# Diethylzinc uptake on a fluidised powder from the breakthrough area

Stop at each **Predict** prompt and answer it before reading on.

## Problem

Diethylzinc (DEZ), Zn(C₂H₅)₂, flows in an inert carrier through a fluidised bed of rutile TiO₂ powder. At $t=0$ the feed is switched from pure carrier to a constant DEZ mole fraction.

| Given quantity | Value |
|---|---|
| Temperature $T$ | 400 K |
| Pressure $p$ | 1000 Pa |
| DEZ mole fraction in the feed, $f$ | 0.01 |
| Volumetric flow $Q$ at $T$ and $p$ | 50 cm³/s |
| Gas volume between inlet and outlet, $V_\text{gas}$ | 1000 cm³ |
| Powder mass $m$ | 2 g |

The particles are modelled as smooth, nonporous spheres of assumed diameter $d$ = 200 nm, with their whole surface open to the gas. They are built of tetragonal cells holding two TiO₂ units each. The lattice constants are $a_r$ = 4.59308 Å and $c_r$ = 2.95889 Å (compiled values at 295 K, Burdett 1987), and the model keeps them at the bed temperature. The atomic masses are 47.867 amu for Ti, 15.999 amu for O and 65.38 amu for Zn.

Concentrations count molecules per volume: $c_0$ at the inlet and $c_\text{out}$, a flow-weighted mean, at the outlet. The breakthrough curve $x(t)=c_\text{out}/c_0$ has these made-up readings, spaced by $\Delta t$ = 100 s:

| $t$ (s) | $x$ |
|---|---|
| 0 | 0 |
| 100 | 0 |
| 200 | 0.02 |
| 300 | 0.10 |
| 400 | 0.30 |
| 500 | 0.60 |
| 600 | 0.84 |
| 700 | 0.95 |
| 800 | 0.99 |
| 900 | 1.00 |

Take $x$ as linear between readings and equal to 1 after the last one. Use these premises:

1. The gas is ideal, $T$ and $p$ are uniform, and $Q$ is constant and the same at inlet and outlet (dilute feed).
2. DEZ crosses the inlet at the total rate $Qc_0$ and the outlet at the total rate $Qc_\text{out}$.
3. The single sink is irreversible, self-limiting uptake on the powder, which stops at $q$ molecules per unit area. Each consumed molecule leaves its Zn atom there, and no powder escapes.
4. Initially the vessel holds no DEZ and all sites are free. At long times all sites are filled and the concentration is $c_0$ throughout $V_\text{gas}$.

**(a)** Relate the breakthrough area $S=\int_0^\infty(1-x)\,dt$ to $q$ and the powder area $A$.

**(b)** Find $q$ and the mass of zinc deposited.

**(c)** Check the relation on a solvable bed model, and decide whether the time at which $x=1/2$ can replace $S$.

## Solution

### Step 1. Count the molecules

> **Predict.** A molecule has entered the vessel and has not left. Where can it be?

It is either in the gas or has been consumed by the surface. Call these two populations $N_g(t)$ and $N_s(t)$. Mixing moves molecules within the gas, and reaction transfers them from $N_g$ to $N_s$. Neither changes the sum, so premises 2 and 3 give

$$\frac{d}{dt}(N_g+N_s)=Qc_0-Qc_\text{out}=Qc_0(1-x).$$

Both populations start at zero. Dividing by the constant $Qc_0$ and integrating,

$$\int_0^t(1-x)\,dt'=\frac{N_g(t)+N_s(t)}{Qc_0}.$$

### Step 2. Let the bed saturate

> **Predict.** Will a rate constant or a dispersion coefficient survive as $t\to\infty$?

Neither survives, because premise 4 fixes the final populations: $N_g\to c_0V_\text{gas}$ and $N_s\to qA$. The answer to (a) is the **breakthrough area rule**,

$$\boxed{S=\int_0^\infty\left(1-\frac{c_\text{out}}{c_0}\right)dt=\frac{V_\text{gas}}{Q}+\frac{qA}{Qc_0}}$$

It holds for any kinetics and any mixing that satisfy premises 1–4. Both terms are times. The first, $\tau=V_\text{gas}/Q$, is the time the feed needs to supply one filling of the gas volume. The second, $t_s=qA/(Qc_0)$, is the time it needs to supply one molecule for each site.

### Step 3. Turn the readings into an uptake

> **Predict.** If all of $S$ were credited to the surface, would $q$ come out too high or too low?

For a curve that is linear between readings, the integral is the trapezoid sum. The ten values of $1-x$ add to 5.20. The two end values, 1 and 0, carry half weight, so

$S$ = (5.20 − 1/2) × 100 s = 470 s.

The gas term is

$\tau$ = 1000 cm³ / (50 cm³/s) = 20 s,

which leaves $t_s=S-\tau$ = 450 s. Crediting all of $S$ to the surface would make $q$ too high by the fraction $\tau/t_s$ = 4.44 %.

The ideal gas law gives $c_0=fp/(k_BT)$ = 1.81 × 10¹⁵ cm⁻³, so the feed rate is $Qc_0$ = 9.05 × 10¹⁶ s⁻¹. The number of molecules consumed is

$qA=Qc_0t_s$ = 9.05 × 10¹⁶ s⁻¹ × 450 s = 4.07 × 10¹⁹.

Multiplying by the mass of a Zn atom gives **4.42 mg of zinc**, or 0.221 % of the initial powder mass.

### Step 4. Divide by the powder area

> **Predict.** Which result depends on the assumed diameter: the zinc mass or $q$?

The density follows from the unit cell:

$\rho=2(m_\text{Ti}+2m_\text{O})/(a_r^2c_r)$ = 2.65 × 10⁻²² g / (6.24 × 10⁻²³ cm³) = 4.25 g/cm³.

A sphere has area $\pi d^2$ and mass $\rho\pi d^3/6$, so the area per mass is $6/(\rho d)$ = 7.06 m²/g. The bed therefore has $A=6m/(\rho d)$ = 14.1 m², and

$q$ = 4.07 × 10¹⁹ / (14.1 m²) = **2.89 molecules per nm²**.

This completes (b). The zinc mass was found without $d$. The value of $q$ is proportional to $d$ and belongs to the model of smooth spheres.

### Step 5. Check the rule with explicit kinetics

Take a bed model with these properties:

- All of $V_\text{gas}$ lies in a plug-flow line ahead of the powder and delays the feed by $\tau$.
- The powder is perfectly mixed, with one filled fraction of sites, $\theta(t)$.
- A fraction $b<1$ of the flow bypasses the powder, representing bubbles. The rest crosses it in plug flow, without gas storage.
- The uptake rate per area is $kqc(1-\theta)$, where $c$ is the local concentration and $k$ a rate constant in volume per time.

> **Predict.** Bypassing lets DEZ reach the outlet early. Does it reduce $S$?

Let $A'$ be the powder area that the contacting stream has passed. Its balance is

$$(1-b)Q\,\frac{dc}{dA'}=-kq(1-\theta)\,c.$$

Integrating from $A'=0$ to $A$ gives the surviving fraction $y$ of DEZ in that stream:

$$y=e^{-D(1-\theta)},\qquad D=\frac{kqA}{(1-b)Q}.$$

After the streams rejoin, $x=b+(1-b)y$, so $1-x=(1-b)(1-y)$. The surface gains what the gas loses, $qA\,d\theta/dt=Qc_0(1-x)$, which reads $t_s\,d\theta/dt=(1-b)(1-y)$. Hence

$$\frac{dy}{dt}=Dy\,\frac{d\theta}{dt}=\lambda y(1-y),\qquad \lambda=\frac{(1-b)D}{t_s}=kc_0.$$

The feed reaches fresh powder at $t=\tau$, so $y(\tau)=e^{-D}$. With $u=\lambda(t-\tau)$, the solution for $t\ge\tau$ is

$$y=\frac{1}{1+(e^D-1)e^{-u}}.$$

Before that time $x=0$, which contributes $\tau$ to the area. Therefore

$$S=\tau+\frac{1-b}{\lambda}\Big[-\ln\!\big(1+(e^D-1)e^{-u}\big)\Big]_{u=0}^{u=\infty}=\tau+\frac{(1-b)D}{\lambda}=\tau+t_s.$$

Both $k$ and $b$ cancel. Molecules that slip past early leave sites empty, and those sites consume the same number of molecules later.

### Step 6. Test the half-rise time

> **Predict.** Is the time $t_{1/2}$ at which $x=1/2$ also independent of $k$ and $b$?

Setting $x=1/2$ gives $(1-y)/y=1/(1-2b)$. Provided that $(1-2b)(e^D-1)>1$, the crossing comes after $t=\tau$, at

$$t_{1/2}=\tau+\frac{1}{\lambda}\ln\!\big[(1-2b)(e^D-1)\big].$$

The table uses $q$, $A$, $Q$, $c_0$ and $\tau$ from above, with assumed values of $k$ and $b$. Each $S$ comes from numerical integration of the model curve. The last column is the apparent capacity $q_\text{app}=Qc_0(t_{1/2}-\tau)/A$, obtained by putting $t_{1/2}$ in place of $S$.

| Case | $k$ (cm³/s) | $b$ | $D$ | $S$ (s) | $t_{1/2}$ (s) | $q_\text{app}$ (nm⁻²) |
|---|---|---|---|---|---|---|
| Fast | 10⁻¹⁷ | 0 | 8.15 | 470 | 470 | 2.89 |
| Slow | 10⁻¹⁸ | 0 | 0.815 | 470 | 147 | 0.815 |
| Fast, with bypass | 10⁻¹⁷ | 0.4 | 13.6 | 470 | 681 | 4.24 |

In the first case $t_{1/2}$ agrees with $S$ to better than one part in a thousand. In the slow case it gives too small a capacity, 0.282 times the model's $q$. With bypass it gives too large a one, 1.47 times $q$. The answer to (c) is that $t_{1/2}$ depends on kinetics and mixing and cannot in general replace $S$, whereas the area returns $q$ = 2.89 nm⁻² in all three cases.

The plot below shows the model breakthrough curves for the three cases of the table against the reduced time $(t-\tau)/t_s$, with $\tau$ = 20 s and $t_s$ = 450 s held fixed. Followed to infinite time, each curve encloses the same unit area with the level $x=1$. Yet only the fast curve without bypass crosses $x=1/2$ close to $t=S$; the slow curve crosses at a reduced time of 0.282 and the curve with bypass at 1.47, which are their ratios $q_\text{app}/q$.

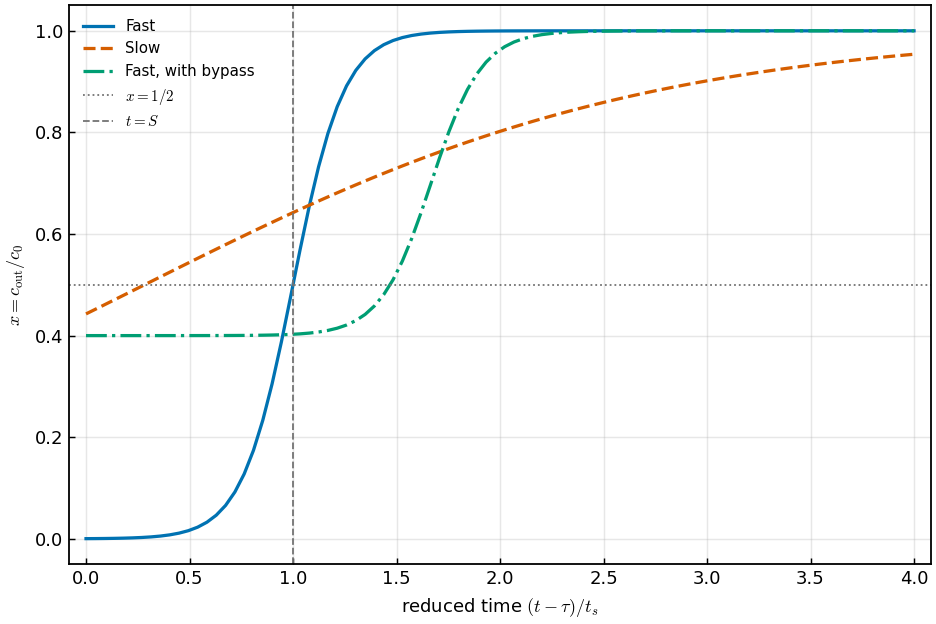

